OPTIMUM SPACING OF VERTICAL ISOTHERMAL PLATES IN NATURAL CONVECTION
Margin comments on limits and scaling

THE RESULT
Parallel vertical plates of height L stand a clear distance S apart in a still bath. All are at one temperature, higher than the bath by ΔT. The liquid has thermal conductivity k, thermal diffusivity α, kinematic viscosity ν and expansion coefficient β, all constant. With h the heat flux averaged over the plate faces and divided by ΔT, and Nu = hS/k, the heat transfer is taken to follow

Nu = (A/R² + B/√R)^(−1/2), R = gβΔT S⁴/(ανL), A = 24² = 576, B = 2.873.

Let Ra = gβΔT L³/(αν). If plates of vanishing thickness fill a fixed volume, the heat removed is greatest at

S₀ = (2A/B)^(1/6) L Ra^(−1/4) = 2.72 L Ra^(−1/4), where R = R₀ = 54.4.

The comments below take the phrases of this result in turn.

1. On "R": why one group is enough

The ratio h/k is an inverse length. Together with S, L, gβΔT, ν and α it makes six quantities in two dimensions, length and time, so four groups remain: Nu, S/L, gβΔT S³/(αν) and Pr = ν/α. Two of them leave through the equations of motion.

Measure height x in units of L, the cross-channel coordinate y in units of S, and the upward velocity u in units of αL/S². Divide the vertical momentum equation by ναL/S⁴. It becomes

(1/Pr) × inertia = viscous term + R × (excess/ΔT) − pressure term.

The energy equation keeps no parameter except (S/L)² in front of heat conduction along x. For S ≪ L that term is dropped, and so is the matching viscous term. For Pr ≫ 1 inertia is dropped as well. What remains contains R alone, hence Nu = f(R). The height and the gap thus enter f through S⁴/L.

2. On "24²": the narrow-gap limit

Let θ be the local excess over the bath temperature. Without inertia,

ν ∂²u/∂y² = (1/ρ) ∂p/∂x − gβθ,

where p is the pressure relative to the hydrostatic pressure of the bath. It vanishes at both ends of the channel. Averaging over the height therefore removes it: ν ū″ = −gβ θ̄, with bars for the averages. Multiply by y(S − y)/2, integrate across the gap, and integrate by parts twice with ū = 0 at the walls. The flow per unit depth is

q = ∫ū dy = (gβ/ν) ∫ ½ y(S − y) θ̄ dy.

If the liquid has the plate temperature over nearly the whole height, θ̄ = ΔT and q = gβΔT S³/(12ν). This flow leaves with excess ΔT and carries the heat ρc q ΔT per unit depth, where ρc = k/α. The heat came through two faces of height L, so h = ρc q/(2L), and

Nu = hS/k = R/24.

The square of 24 is the constant A. The limit contains no fitted number.

3. On "B": the wide-gap limit

When the gap is wide, each face acts as a single plate and h cannot depend on S. Then Nu = hS/k is proportional to S. Since R is proportional to S⁴, the one allowed form is Nu = C R^(1/4). Dimensional reasoning gives the exponent and leaves C open. The value of B is a premise equivalent to C = B^(−1/2) = 0.59, or hL/k = C Ra^(1/4) for a single plate in laminar flow.

The optimum feels this premise weakly: S₀ varies as C^(1/3), and the greatest heat as C^(2/3), as comment 5 shows.

4. On the sum of two terms: corrections and crossover

Define z = (B/A) R^(3/2), the ratio of the second term to the first. Then

Nu = (R/24)(1 + z)^(−1/2).

Narrow gap, z ≪ 1: Nu ≈ (R/24)[1 − (B/(2A)) R^(3/2)].
Wide gap, z ≫ 1: Nu ≈ B^(−1/2) R^(1/4) [1 − (A/2B) R^(−3/2)].

The two limiting laws cross at z = 1, where R = (A/B)^(2/3) = 34.3. There the formula lies below both by the factor 1/√2. The local exponent is

d ln Nu/d ln R = (1 + z/4)/(1 + z),

which runs from 1 through 5/8 at the crossover to 1/4.

The narrow-gap correction belongs to the composed formula. The inertia-free flow itself has a different one. Cold liquid entering the gap warms over a height of order q S/α = L R/12. Over this fraction of the channel θ is below ΔT, and the weight y(S − y) in comment 2 is positive, so q falls by a fraction κR with a positive number κ. The outlet deficit decays exponentially in 1/R and adds no power of R. The flow thus obeys Nu = (R/24)(1 − κR + …), while the formula starts its correction at R^(3/2). Both share the limit R/24.

5. On "greatest": what is maximised

Let the volume have width W across the plates, height L and depth D, the horizontal extent of each plate. With W much larger than the spacing, the number of channels is treated as the continuous quantity W/S. Each has two faces of area LD, so the heat is

Q = 2LDW k ΔT Nu/S².

A smaller gap adds area but lowers h. The quantity to maximise is Nu/S², or equivalently Nu/√R. Its inverse square is A/R + B√R. Setting the derivative to zero gives

R^(3/2) = 2A/B, that is z = 2.

The derivative is negative below this value and positive above it, so the inverse square has its one minimum there and Q its one maximum. Since R = Ra (S/L)⁴, the spacing S₀ follows.

At the optimum the narrow-gap term supplies one third of the sum and the wide-gap term two thirds. The local exponent of Nu in R is 1/2, as it must be where Nu/√R is stationary. The other values are

Nu₀ = (2/(3B))^(1/2) (2A/B)^(1/6) = 1.31,
Q₀ = 2F₀ k D W (gβL/(αν))^(1/2) ΔT^(3/2), with F₀ = (2/(3B))^(1/2) (2A/B)^(−1/6) = 0.177.

6. On "S₀": small and large spacings

Put s = S/S₀. Then z = 2s⁶, and both constants drop out of the relative heat:

Q/Q₀ = [3/(s^(−4) + 2s²)]^(1/2).

s ≪ 1: Q/Q₀ ≈ √3 s² (1 − s⁶).
s near 1: Q/Q₀ ≈ 1 − 2(s − 1)².
s ≫ 1: Q/Q₀ ≈ (3/2)^(1/2) s^(−1) [1 − s^(−6)/4].

The crowded side falls as the square of the spacing, the sparse side as its inverse. The full expression stays above a fraction 0.95 of the maximum for s between 0.857 and 1.19.

The crossover z = 1 lies at s = 2^(−1/6) = 0.891. Choosing the spacing where the two limiting laws cross therefore gives a gap smaller than the optimum, and a heat of 0.972 Q₀.

The two limiting laws cross to the left of the maximum, at a point well above the full curve. Plotted is the relative heat Q/Q₀ against s = S/S₀ on logarithmic axes, for plates of vanishing thickness with the pack dimensions, ΔT and the liquid held fixed. The straight lines are the leading terms for small and large s, and the full curve passes from one to the other through its rounded top at the optimum.

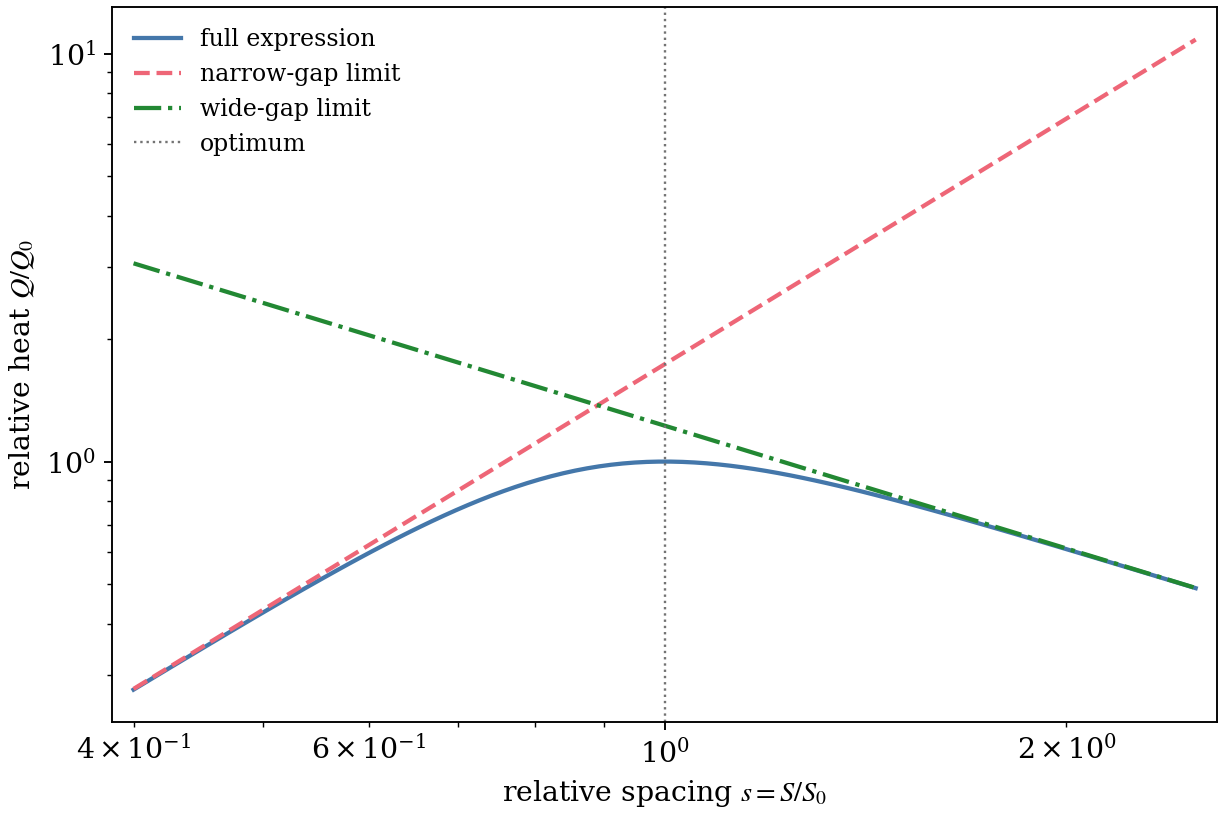

7. On "ΔT": one pack at several excess temperatures

The optimum spacing varies as ΔT^(−1/4). If the pack is recut for each excess, its heat varies as ΔT^(3/2).

Now keep the spacing that is optimal at ΔT₀ and let v = ΔT/ΔT₀. Since R = R₀v,

Q/Q₀ = √3 v [v^(−2) + 2v^(−1/2)]^(−1/2).

v ≪ 1: Q/Q₀ ≈ √3 v² (1 − v^(3/2)).
v ≫ 1: Q/Q₀ ≈ (3/2)^(1/2) v^(5/4) [1 − v^(−3/2)/4].

The crossover is at v = 2^(−2/3) = 0.630. At v = 1 the local exponent is 3/2, the same as for recut packs, because a first-order change of spacing does not alter a maximum. At twice the design excess the old pack gives a fraction 0.949 of what a recut pack would give.

8. On "L": taller plates at the same spacing

The optimum spacing varies as L^(1/4), and the greatest heat per unit volume as L^(−1/2). At fixed spacing the height behaves differently. Let L₀ be the height for which the spacing is optimal. Then R = R₀L₀/L and z = 2(L₀/L)^(3/2). As L grows, the heat approaches the ceiling Q∞ set by the narrow-gap flow, in which every channel discharges liquid at plate temperature:

Q/Q∞ = [1 + 2(L₀/L)^(3/2)]^(−1/2).

L ≫ L₀: Q/Q∞ ≈ 1 − (L₀/L)^(3/2).
L ≪ L₀: Q/Q∞ ≈ 2^(−1/2) (L/L₀)^(3/4) [1 − (L/L₀)^(3/2)/4].

The crossover height is 2^(2/3) L₀. At L = L₀ the pack delivers 1/√3 = 0.577 of the ceiling, so added height at unchanged spacing can raise its heat by at most the factor √3.

9. On "α, ν, β and k": changing the liquid

The spacing depends on the liquid through αν/β alone, as (αν/β)^(1/4). The greatest heat depends on it as k (β/(αν))^(1/2). Two liquids with equal αν/β call for the same spacing, even if their conductivities differ.

For a pack already cut, a change of ν alone acts through R. Its heat varies as 1/ν in the narrow-gap regime, as ν^(−1/4) in the wide-gap regime and locally as ν^(−1/2) at the optimum. A more viscous liquid moves the pack towards the narrow-gap regime.

10. On "vanishing thickness": plates of thickness t

The pitch is S + t, so Q is proportional to Nu/[S(S + t)]. With τ = t/S₀, the inverse square of Q is proportional to (s^(−4) + 2s²)(1 + τ/s)². Setting its logarithmic derivative to zero gives

2(s⁶ − 1)/(1 + 2s⁶) = τ/(s + τ).

After cross-multiplication the terms in τs⁶ cancel, leaving

s⁷ − s = 3τ/2.

For τ > 0 there is one positive root, and it lies above 1, because s⁷ − s is not positive up to s = 1 and increases from there on.

Thin plates, τ ≪ 1: s ≈ 1 + τ/4 − 7τ²/32.
Thick plates, τ ≫ 1: s ≈ σ(1 + σ^(−6)/7), with σ = (3τ/2)^(1/7).

To first order the clear gap grows by a quarter of the plate thickness. The greatest heat falls to Q₀(1 − t/S₀), since the shift of the gap enters at second order and the lost width at first. The two regimes meet where 3τ/2 = 1, at t = 2S₀/3. For τ ≫ 1 the gap varies as the seventh root of the thickness.

11. On "isothermal": plates fed from one edge

A fin receives its heat at the base and cools along its depth D. Take h as constant, the far edge as insulated and the plate conductivity as K. The excess then obeys K t θ″ = 2hθ, and the heat is smaller than that of an isothermal plate by the factor

η = tanh(M)/M, M² = 2hD²/(Kt).

Since the derivative of tanh M is 1 − tanh² M, and tanh M < M for M > 0, integration gives tanh M > M − M³/3. Hence η > 1 − M²/3. The same expression is the leading correction for small M. For large M the factor tends to 1/M, so that further depth adds no heat. The crossover M = 1 is at D = (Kt/(2h))^(1/2).

A loss below the fraction ε is assured by K ≥ 2hD²/(3εt).

12. Numbers: copper plate fins in a dielectric liquid

The plates are 15 K above the bath, L = 30 mm high, D = 5 mm deep and t = 0.2 mm thick, in a pack of width W = 40 mm, with g = 9.81 m/s². The liquid is a model with assumed properties: β = 0.0015 K⁻¹, ν = 0.4 mm²/s, α = 0.04 mm²/s and k = 0.06 W/(m K). The results are those of this model.

Groups
Pr = 10
Ra = 3.72 × 10⁸
S₀/L = 0.0195

Vanishing thickness
S₀ = 0.586 mm
h = 134 W/(m² K)
Q₀ = 41.1 W

Actual thickness
t/S₀ = 0.341
optimum clear gap = 0.626 mm
channels, W/(S + t) = 48.4
greatest heat, isothermal plates = 30.9 W

The thickness is below its crossover value 2S₀/3 = 0.391 mm. The two-term thin-plate expansion gives a gap of 0.621 mm, against the root quoted above.

For a pack of vanishing plate thickness cut to S₀, the crossover between narrow-gap and wide-gap behaviour is reached by changing one quantity at a time:
spacing reduced to 0.522 mm,
excess reduced to 9.45 K,
height raised to 47.6 mm.

With the actual thickness and its optimum gap, h = 142 W/(m² K). By the bound η > 1 − M²/3, a loss below the fraction 0.05 from cooling along the depth is assured if the plate conductivity is at least 236 W/(m K).

Heating also enlarges the copper. The compiled linear expansion is 16.5 ppm/K at 293 K (Kaye and Laby Online), taken as constant over the excess. Let fins and base be copper and expand freely. Gap and height then grow by the same fraction e = 2.47 × 10⁻⁴. Since S₀ varies as L^(1/4), the ratio S/S₀ grows by 3e/4 = 1.86 × 10⁻⁴. For plates of vanishing thickness cut to S₀ when cold, comment 6 turns this mismatch into a relative heat loss of 2(3e/4)² = 6.9 × 10⁻⁸. The first-order shift of the gap leaves a second-order trace in the heat.